\section*{Columns that shadow the trench as one piece}

\textbf{Student.} A titanium nitride mask with rough sidewalls sits on a low-$k$ dielectric. You claim that shadowing moves the etched edge outward and also smooths it. Which premise carries that claim?

\textbf{Lecturer.} Let us set it up and see. Cut the mask into $N$ horizontal layers. At one position along the edge, layer $i$ has sidewall displacement $u_i$, counted positive outward from the mask body into the trench opening. Each $u_i$ is Gaussian with mean zero and rms $s$. Ions travel vertically, the mask does not erode, and the dielectric edge forms directly below the shadow boundary. The outermost layer then sets the edge:
\begin{equation}
X=\max_{1\le i\le N}u_i .
\end{equation}
Means and variances are taken over an ensemble of such edges. If the layers are independent,
\begin{equation}
P(X\le x)=\prod_{i=1}^{N}P(u_i\le x)=\Phi(x/s)^N ,
\end{equation}
where $\Phi$ is the standard normal distribution function. Independence enters at the first equality sign.

\textbf{Student.} And the smoothing follows from that product?

\textbf{Lecturer.} Yes. For large $b$ the Gaussian tail obeys $1-\Phi(b)\sim e^{-b^2/2}/(b\sqrt{2\pi})$. Choose $b$ so that $N$ times the right-hand side equals 1. Then, at fixed $t$,
\begin{equation}
N\left[1-\Phi\!\left(b+\frac{t}{b}\right)\right]\to e^{-t},
\qquad
P\!\left(\frac{X}{s}\le b+\frac{t}{b}\right)\to \exp(-e^{-t}).
\end{equation}
This is the Gumbel law, with mean $\gamma$ (Euler's constant) and variance $\pi^2/6$. Gaussian variables have finite moments of every order, so by Pickands' theorem the moments converge too. The choice of $b$ means $\ln N=b^2/2+\ln b+\tfrac12\ln 2\pi$, hence $b^2\sim 2\ln N$. Write $m_N$ and $v_N$ for the mean and variance of the largest of $N$ independent standard normal variables. Then
\begin{equation}
\langle X\rangle=s\,m_N\sim s\sqrt{2\ln N},
\qquad
\operatorname{Var}X=s^2v_N\sim\frac{\pi^2s^2}{12\ln N}.
\end{equation}

\textbf{Student.} But the mask is columnar. If a column leans into the trench, it does so in every layer. Your product is wrong from the start.

\textbf{Lecturer.} Then drop the product. Model each displacement as a column part $c$, shared by all layers at that position, plus a layer part $w_i$:
\begin{equation}
u_i=c+w_i,\qquad \operatorname{Var}c=\rho s^2,\qquad \operatorname{Var}w_i=(1-\rho)s^2,\qquad 0\le\rho<1 .
\end{equation}
All parts are Gaussian, independent of each other and of mean zero. Each layer keeps its rms $s$, and any two different layers have correlation coefficient $\rho$.

\textbf{Student.} Now the maximum runs over correlated variables. Surely that is a hard integral.

\textbf{Lecturer.} The column part is the same in every candidate, so it comes out of the maximum:
\begin{equation}
X=c+\max_i w_i .
\end{equation}
What remains is a maximum of independent Gaussians of rms $s\sqrt{1-\rho}$, and it is independent of $c$. Means add, and so do variances:
\begin{equation}
\langle X\rangle=s\sqrt{1-\rho}\;m_N,
\qquad
\operatorname{Var}X=s^2\left[\rho+(1-\rho)v_N\right].
\end{equation}

\textbf{Student.} The column part has mean zero. Why does it change the mean shift at all?

\textbf{Lecturer.} Because we hold $s$ fixed. Variance given to the column is taken from the layers, and the shift comes from the competition between layers. To first order in $\rho$ the changes are
\begin{equation}
\delta\langle X\rangle=-\frac{\rho}{2}\,s\,m_N,
\qquad
\delta\operatorname{Var}X=\rho\,s^2(1-v_N).
\end{equation}
The variance is linear in $\rho$, so its first correction is also its full correction.

\textbf{Student.} I would repair the old formula instead. Correlated layers act like fewer layers, so replace $N$ by an effective number.

\textbf{Lecturer.} Try it. To leading order the shift is $s\sqrt{2(1-\rho)\ln N}$, so matching it requires $N_{\mathrm{eff}}=N^{1-\rho}$. Your repaired variance is then
\begin{equation}
\frac{\pi^2s^2}{12(1-\rho)\ln N}\to 0\qquad (N\to\infty),
\end{equation}
whereas the variance we derived tends to $\rho s^2$. An effective number fitted to the shift loses the column part of the roughness. Shadowing selects among layers, and it cannot select against a displacement that they all share.

\textbf{Student.} Fine, but if $\rho$ is small, so is the correction.

\textbf{Lecturer.} Small compared with what? Divide each correction by the value for independent layers:
\begin{equation}
\frac{\delta\langle X\rangle}{s\,m_N}=-\frac{\rho}{2},
\qquad
\frac{\delta\operatorname{Var}X}{s^2v_N}=\rho\left(\frac{1}{v_N}-1\right)\sim\frac{12\,\rho\ln N}{\pi^2}.
\end{equation}
The last form is for large $N$ at fixed $\rho>0$. The relative correction to the shift does not depend on $N$. The one to the variance grows without bound, because the layer contribution it is compared with shrinks.

\textbf{Student.} Give me numbers for the mask.

\textbf{Lecturer.} Take a model columnar mask with assumed values: $N={}$20 layers, $s={}$1.5~nm and $\rho={}$0.1. The results belong to this model. First check whether the leading term will do for the shift. With independent layers $s\sqrt{2\ln N}$ gives 3.67~nm, while integrating over the density of the maximum,
\begin{equation}
m_N=\int_{-\infty}^{\infty}x\,N\,\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,\Phi(x)^{N-1}\,dx ,
\end{equation}
gives a shift of 2.80~nm. So I use the integral, and the same integral with $x^2$ in place of $x$, minus $m_N^2$, for $v_N$. They give $m_N={}$1.87 and $v_N={}$0.276.

\begin{center}
\begin{tabular}{lcc}
 & independent layers & with column part \\ \hline
mean outward shift (nm) & 2.80 & 2.66 \\
variance (nm$^2$) & 0.620 & 0.783 \\
rms of transferred edge (nm) & 0.788 & 0.885
\end{tabular}
\end{center}

The first-order formula lowers the shift by 0.140~nm, or 5\%. The full expression lowers it by 0.144~nm. The variance rises by 0.163~nm$^2$, or 26.3\%.

\textbf{Student.} So the same $\rho$ counts for more in the roughness than in the shift. The transferred edge is still smoother than one mask layer, though.

\textbf{Lecturer.} It is, for every $\rho<1$ once $v_N<1$, since
\begin{equation}
s^2-\operatorname{Var}X=s^2(1-\rho)(1-v_N)>0 .
\end{equation}
But the gain shrinks by the factor $1-\rho$.

\textbf{Student.} At what correlation would the independent-layer variance be wrong by a factor of two?

\textbf{Lecturer.} Set the relative correction equal to 1:
\begin{equation}
\rho_2=\frac{v_N}{1-v_N}.
\end{equation}
For this mask $\rho_2={}$0.381. For large $N$ it falls as $\pi^2/(12\ln N)$, so cutting the model mask into more layers at fixed $\rho$ makes the independence premise more demanding for the variance.

$\rho$ is varied in the plot, which shows the mean shift and the variance, each divided by its value for independent layers, with the variance drawn for $N={}$20, 100 and 500. The shift falls slowly along one curve for every $N$, while the variance rises in straight lines that are steeper for more layers and so reach the factor of two at a smaller $\rho$.

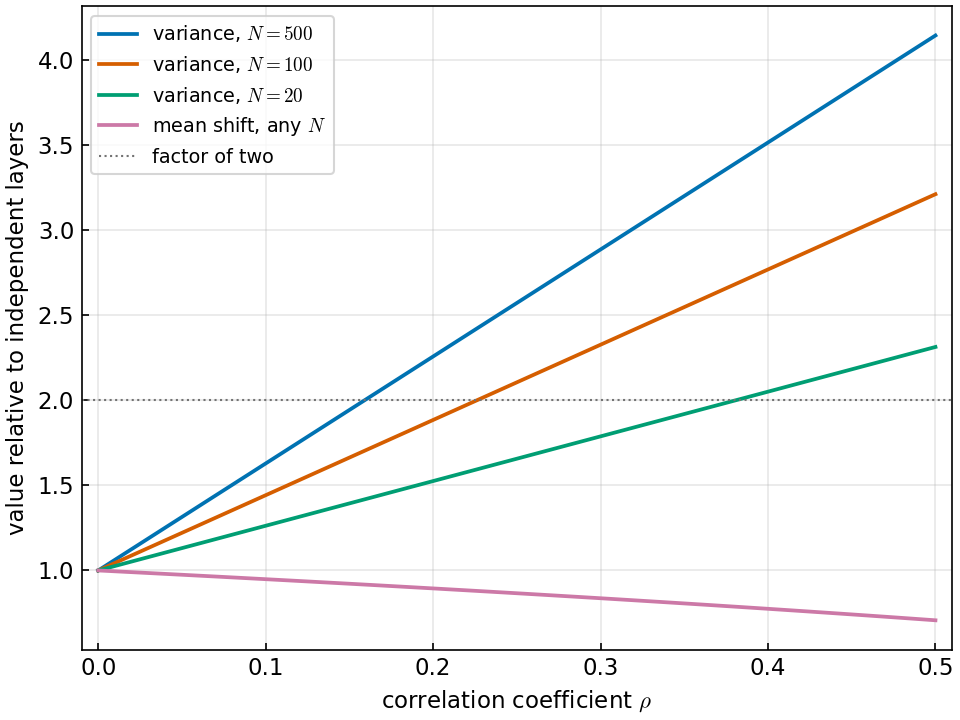

